# One temperature ratio sets the gradient free energy of an electron gas

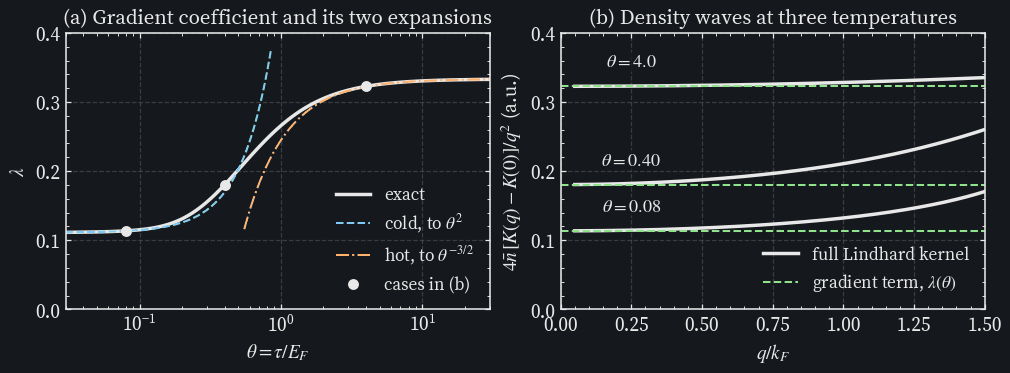

**Figure 1.** Gradient response of the uniform, spin-unpolarized, noninteracting electron gas in three dimensions. (a) Coefficient $\lambda$ of the von Weizsäcker term $|\nabla n|^2/(8n)$ in the free energy, against $\theta=\tau/E_F$ (temperature in energy units over Fermi energy): exact second-order result (white), low-temperature expansion (blue, dashed) and high-temperature expansion (orange, dash-dotted). Circles mark the cases in (b). (b) Wavevector-dependent part of the thermal Lindhard kernel $K(q)$, scaled so that its $q\to0$ limit is $\lambda$ (green, dashed); $\bar n$ is the mean density and $k_F$ the Fermi wavevector.

## Dilution and heating

The gradient coefficient depends on temperature and density only through $\theta$. Since $E_F\propto n^{2/3}$, one decade to the right in Fig. 1(a) represents either tenfold heating at fixed density or a 32-fold dilution at fixed temperature. The white curve therefore also gives the local coefficient across an inhomogeneous isothermal gas, with the dilute regions to the right. Its steepest part lies where neither expansion can replace the exact result.

## Transfer to a new density

Consider a gas with $\bar n=0.20$ Å$^{-3}$ and $E_F=12.5$ eV at $\tau=5$ eV, the middle circle in Fig. 1(a). An eightfold dilution at constant temperature lowers $E_F$ by a factor of four and moves the gas to $\theta=1.6$. For a weak density wave $n=\bar n(1+a\cos qx)$, the gradient free energy per electron is $\lambda a^2q^2/16$ in atomic units. At fixed $a$ and $q$, the ratio of the white curve's heights at these two positions is thus the ratio of the costs: dilution raises the gradient contribution per electron by a factor of about 1.6. Fourfold heating at the original density would give the same factor.

The two routes differ in how well the gradient term represents the full kernel. For a wavelength of 14 Å, $q/k_F$ is initially 0.25. Heating leaves it there, whereas dilution halves $k_F$ and moves the wave to 0.50. In Fig. 1(b), the $\theta=0.40$ kernel at this second position lies about 4% above its green line, while the $\theta=4.0$ kernel has barely separated from its own. These neighbouring cases suggest an error of at most a few percent for the diluted gas. Because the leading correction to the plotted kernel scales as $q^2$ at fixed $\theta$, the heated gas should have only about a quarter of that error.

The same procedure applies to other densities: compute $\theta$, read $\lambda$ from (a), then use $q/k_F$ to judge the gradient term in (b). Exchange and correlation contribute separate gradient terms in a real electron system.